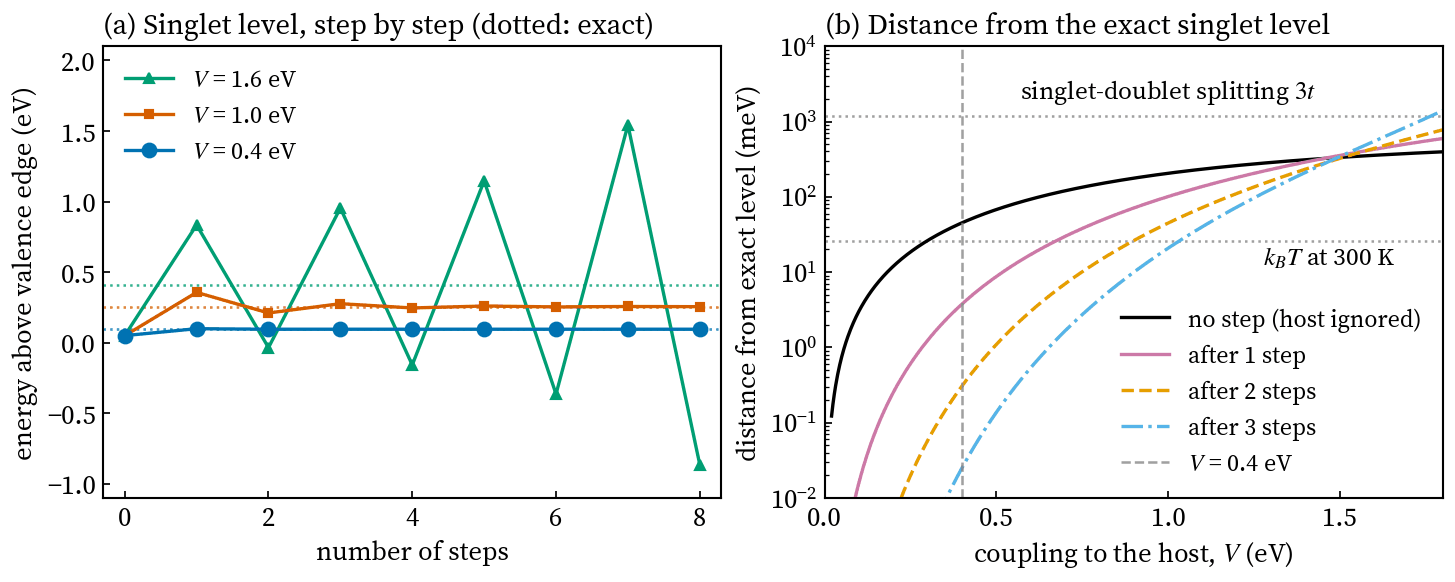

**Examiner:** This is a rough model of the filled singlet at a sulfur vacancy in monolayer MoS$_2$. Three dangling orbitals each couple by $V$ to one host level below, at $E_v$, and one above, at $E_c$. What is a step?

**Student:** The host shifts the singlet from its uncoupled energy $E_s$, but the shift depends on the energy sought:

$$E=E_s+\frac{V^2}{E-E_c}+\frac{V^2}{E-E_v}.$$

Each step puts the latest $E$ into the right-hand side.

**Examiner:** Take $V=0.4$ eV. Does the host matter?

**Student:** In (b), the black curve meets the dashed vertical above $k_BT$, but more than a decade below the splitting $3t$ that hopping $t$ between the three atoms produces. So the host matters for the level's position, hardly for the level order. One step brings the error well below $k_BT$.

**Examiner:** Up to what coupling does one step achieve that?

**Student:** The pink curve reaches $k_BT$ near 0.7 eV.

**Examiner:** And at 1.6 eV?

**Student:** The green zigzag in (a) grows and drops below zero. The level has been lost to the valence band.

**Examiner:** Find the green dotted line.

**Student:** It lies inside the gap, near 0.4 eV. The bound level exists; the stepping runs away from it.

**Examiner:** What decides that?

**Student:** The slope of the right-hand side, $-R$, with

$$R=\frac{V^2}{(E-E_c)^2}+\frac{V^2}{(E-E_v)^2}.$$

Close to the solution, each step multiplies the error by $-R$: hence the zigzag.

**Examiner:** $R$ is also the state's weight on the host divided by its weight on the dangling orbitals. Use that at 0.4 eV.

**Student:** Along the dashed vertical, each further step cuts the error about twelvefold. So $R\approx1/12$, and the host holds $1/13$ of the state, about 8%.

**Examiner:** Then what happens where the four curves in (b) bunch together?

**Student:** $R$ is close to one there: the state is shared about equally. Beyond that, the host is no longer a correction to a vacancy state; it holds the larger part.